RAYLEIGH SUMS OVER BESSEL ZEROS AND THE MEAN DESORPTION TIME OF A WIRE
Problems with solutions

Conventions. The order ν is real with ν > −1. The Bessel function of the first kind is

J_ν(z) = (z/2)^ν g(z²)/Γ(ν+1), g(w) = Σ_{k≥0} (−w/4)^k / [k! (ν+1)_k],

with (ν+1)_k = (ν+1)(ν+2)…(ν+k) and (ν+1)_0 = 1. The positive zeros of J_ν, in ascending order, are j_1, j_2, …, and the Rayleigh sums are σ_m = Σ_s j_s^(−2m) for m = 1, 2, 3, …. Sums over s run over all positive zeros.

PROBLEM 1. Zeros and product
Show that g has infinitely many zeros, that all of them are positive and simple, and that g(w) = Π_s (1 − w/j_s²).

Solution 1.
Put u_w(x) = x^ν g(wx²). Bessel's equation gives

(x u_w′)′ + (wx − ν²/x) u_w = 0.

Multiply this by u_y, multiply the equation for u_y by u_w, subtract, and integrate from 0 to 1. At x → 0 the boundary term x(u_y u_w′ − u_w u_y′) is of order x^(2ν+2), because the leading powers cancel. It vanishes for ν > −1. Hence

(w − y) ∫₀¹ x u_w u_y dx = u_w(1) u_y′(1) − u_y(1) u_w′(1). (1)

Positive: let g(w) = 0. The coefficients of g are real, so g(w*) = 0 for the complex conjugate w*. With y = w* the right side of (1) is zero, and (w − w*) ∫₀¹ x|u_w|² dx = 0. The integral is positive, so w is real. For w ≤ 0 no term of the series is negative and the first is 1, so g(w) ≥ 1. Every zero is therefore positive, and the zeros are w = j_s².

Simple: if g and its derivative both vanished at j_s², then u_w and u_w′ would both vanish at x = 1 for w = j_s². The differential equation would then force u_w to be zero for all x > 0, which contradicts g(0) = 1.

Product: let c_k be the coefficient of w^k in g. By Stirling's formula ln(1/|c_k|) grows as 2k ln k, so the order of the entire function g is

limsup k ln k / ln(1/|c_k|) = 1/2.

By Hadamard's theorem an entire function of order below 1 with g(0) = 1 is the product of the factors 1 − w/w_s over its zeros w_s, and Σ 1/|w_s| converges. A finite number of zeros would make g a polynomial, which it is not. So there are infinitely many zeros and

g(w) = Π_s (1 − w/j_s²). (2)

PROBLEM 2. The generating function
Derive the partial fractions of J_{ν+1}/J_ν and expand them in powers of z.

Solution 2.
The logarithmic derivative of J_ν follows from (2):

J_ν′(z)/J_ν(z) = ν/z − Σ_s 2z/(j_s² − z²).

The recurrence J_{ν+1} = (ν/z) J_ν − J_ν′ turns this into

J_{ν+1}(z)/J_ν(z) = Σ_s 2z/(j_s² − z²). (3)

For |z| < j_1 each term is a geometric series, 2z/(j_s² − z²) = 2 Σ_{m≥1} z^(2m−1)/j_s^(2m). The double series converges absolutely, since Σ_s 1/(j_s² − |z|²) converges. Exchanging the sums gives

J_{ν+1}(z)/J_ν(z) = 2 Σ_{m≥1} σ_m z^(2m−1), |z| < j_1. (4)

PROBLEM 3. The Rayleigh sums
Find a recursion for σ_m and write out σ_1 to σ_4.

Solution 3.
Let q = J_{ν+1}/J_ν. The recurrences J_{ν+1}′ = J_ν − ((ν+1)/z) J_{ν+1} and J_ν′ = (ν/z) J_ν − J_{ν+1} give

q′ = 1 − ((ν+1)/z) q − q (ν/z − q) = 1 − ((2ν+1)/z) q + q². (5)

Insert (4) and compare powers of z.

Power z^0: 2σ_1 = 1 − 2(2ν+1)σ_1, so

σ_1 = 1/[4(ν+1)].

Power z^(2m−2) with m ≥ 2: 2(2m−1)σ_m + 2(2ν+1)σ_m = 4 Σ_{k=1}^{m−1} σ_k σ_{m−k}. The left side is 4(ν+m)σ_m, so

σ_m = [1/(ν+m)] Σ_{k=1}^{m−1} σ_k σ_{m−k}. (6)

The next three sums are

σ_2 = σ_1²/(ν+2) = 1/[16(ν+1)²(ν+2)],

σ_3 = 2σ_1σ_2/(ν+3) = 1/[32(ν+1)³(ν+2)(ν+3)],

σ_4 = (2σ_1σ_3 + σ_2²)/(ν+4) = (5ν+11)/[256(ν+1)⁴(ν+2)²(ν+3)(ν+4)].

Check at ν = 1/2: J_{1/2}(z) is proportional to z^(−1/2) sin z, so j_s = sπ. The formulas give σ_1 = 1/6 and σ_2 = 1/90, which are the values of Σ 1/(sπ)² and Σ 1/(sπ)⁴.

PROBLEM 4. Euler–Rayleigh bounds
Prove that σ_m^(−1/m) < j_1² < σ_m/σ_{m+1} for every m ≥ 1, and that both bounds tend to j_1² as m → ∞. Evaluate them for ν = 0 and m = 1, 2, 3.

Solution 4.
Lower bound: σ_m contains the term j_1^(−2m) and further positive terms, so σ_m > j_1^(−2m). Taking the power −1/m reverses the inequality and gives σ_m^(−1/m) < j_1².

Upper bound: write σ_{m+1} = Σ_s j_s^(−2) j_s^(−2m). Each factor j_s^(−2) with s ≥ 2 is smaller than j_1^(−2), so σ_{m+1} < j_1^(−2) σ_m, which is j_1² < σ_m/σ_{m+1}. Together,

σ_m^(−1/m) < j_1² < σ_m/σ_{m+1}. (7)

Limit: write σ_m = j_1^(−2m)(1 + ε_m) with ε_m = Σ_{s≥2} (j_1/j_s)^(2m). Then

0 < ε_m < (j_1/j_2)^(2m−2) j_1² σ_1,

and the right side tends to 0. The lower bound is j_1²(1+ε_m)^(−1/m) and the upper bound is j_1²(1+ε_m)/(1+ε_{m+1}). Both tend to j_1².

For ν = 0 the sums are σ_1 = 1/4, σ_2 = 1/32, σ_3 = 1/192 and σ_4 = σ_3 × 11/64. The bounds are

m = 1: 4.0000 < j_1² < 8.0000
m = 2: 5.6569 < j_1² < 6.0000
m = 3: 5.7690 < j_1² < 5.8182

A numerical root of J_0 gives j_1² = 5.7832, which lies inside all three intervals.

PROBLEM 5. Hydrogen left in the wire
A model nickel wire of radius a holds dissolved hydrogen at the uniform concentration c_0. From t = 0 on, the concentration at the surface is held at zero. The diffusivity D is constant, there is no trapping, and the flow is purely radial. Find the fraction F(t) of the hydrogen that is still in the wire.

Solution 5.
The concentration obeys ∂c/∂t = (D/r) ∂/∂r (r ∂c/∂r) with c(a,t) = 0 and c(r,0) = c_0. From here on ν = 0. The functions J_0(j_s r/a) vanish at r = a, and by Sturm–Liouville theory they form a complete orthogonal set on 0 < r < a with weight r. Thus

c(r,t) = Σ_s A_s J_0(j_s r/a) exp(−D j_s² t/a²).

Two integrals fix A_s. With x = r/a, the identity d/dx [x J_1(j_s x)] = j_s x J_0(j_s x) gives

∫₀¹ x J_0(j_s x) dx = J_1(j_s)/j_s.

For the norm, set ν = 0, w = α² and y = j_s² in (1). Then u_w(1) = J_0(α), u_y(1) = 0 and u_y′(1) = −j_s J_1(j_s), so

∫₀¹ x J_0(αx) J_0(j_s x) dx = −j_s J_1(j_s) J_0(α)/(α² − j_s²).

As α → j_s, J_0(α)/(α − j_s) tends to −J_1(j_s), and the integral tends to J_1(j_s)²/2. Hence A_s = 2c_0/[j_s J_1(j_s)].

The remaining fraction is F = [2/(a²c_0)] ∫₀^a r c dr, that is

F(t) = Σ_s (4/j_s²) exp(−D j_s² t/a²). (8)

At t = 0 this is 4σ_1 = 1, as the initial state requires.

PROBLEM 6. Mean desorption time
(a) Find the mean and the standard deviation of the time at which a hydrogen atom leaves the wire.
(b) Confirm the mean without using Bessel zeros.
(c) Enclose the slowest decay time τ_1 = a²/(D j_1²), and find a hold time after which the remaining fraction is certainly below a chosen f < 1.
(d) Evaluate the results for a = 0.25 mm, an assumed diffusivity D = 5 × 10⁻¹¹ m²/s and f = 0.01.

Solution 6.
(a) The fraction −F′(t) dt leaves between t and t + dt. Integration by parts and (8) give the mean

⟨t⟩ = ∫₀^∞ F dt = (4a²/D) Σ_s j_s^(−4) = 4σ_2 a²/D = a²/(8D). (9)

In the same way

⟨t²⟩ = 2 ∫₀^∞ t F dt = 8σ_3 a⁴/D² = a⁴/(24D²).

The variance is (1/24 − 1/64) a⁴/D² = (5/192) a⁴/D², so the standard deviation is √(5/192) a²/D.

(b) Let C(r) = ∫₀^∞ c dt. Integrating the diffusion equation over time, with c → 0 at late times, gives (D/r)(r C′)′ = −c_0 with C(a) = 0. The solution regular at r = 0 is C = c_0(a² − r²)/(4D). Then

⟨t⟩ = [2/(a²c_0)] ∫₀^a r C dr = a²/(8D),

in agreement with (9).

(c) The reciprocal of (7) with m = 3 gives

(11/64) a²/D < τ_1 < (1/192)^(1/3) a²/D. (10)

For t > 0 every exponential in (8) with s ≥ 2 is smaller than exp(−t/τ_1), and the weights 4/j_s² add up to 1. Therefore F(t) < exp(−t/τ_1). Replacing τ_1 by its upper bound in (10) gives the hold time

t_h = (1/192)^(1/3) (a²/D) ln(1/f), with F(t_h) < f.

(d) The time scale is a²/D = 1250 s. The results for the model wire are

mean desorption time: ⟨t⟩ = 156 s
standard deviation: 202 s
slowest decay time: 214.8 s < τ_1 < 216.7 s
sufficient hold time: t_h = 998 s

These times rest on the assumed D and belong to the model. At fixed a they scale as 1/D, and at fixed D they scale as a².

The remaining fraction F(t) lies below the exponential bound that sets the hold time, exp(−t/τ_1) with τ_1 replaced by its upper bound in (10), at all times plotted. The curves are drawn for a = 0.25 mm and D = 5 × 10⁻¹¹ m²/s, with the first five terms of (8) for F. The gap opens early and the two curves then fall almost in parallel on the logarithmic scale, so F reaches f = 0.01 somewhat before t_h.

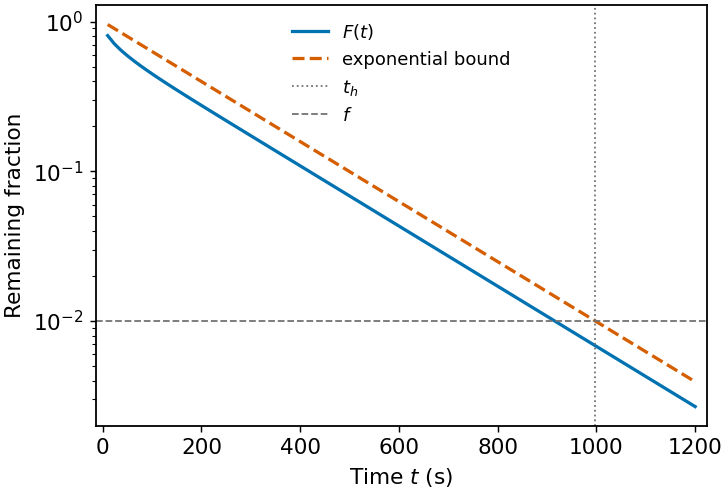

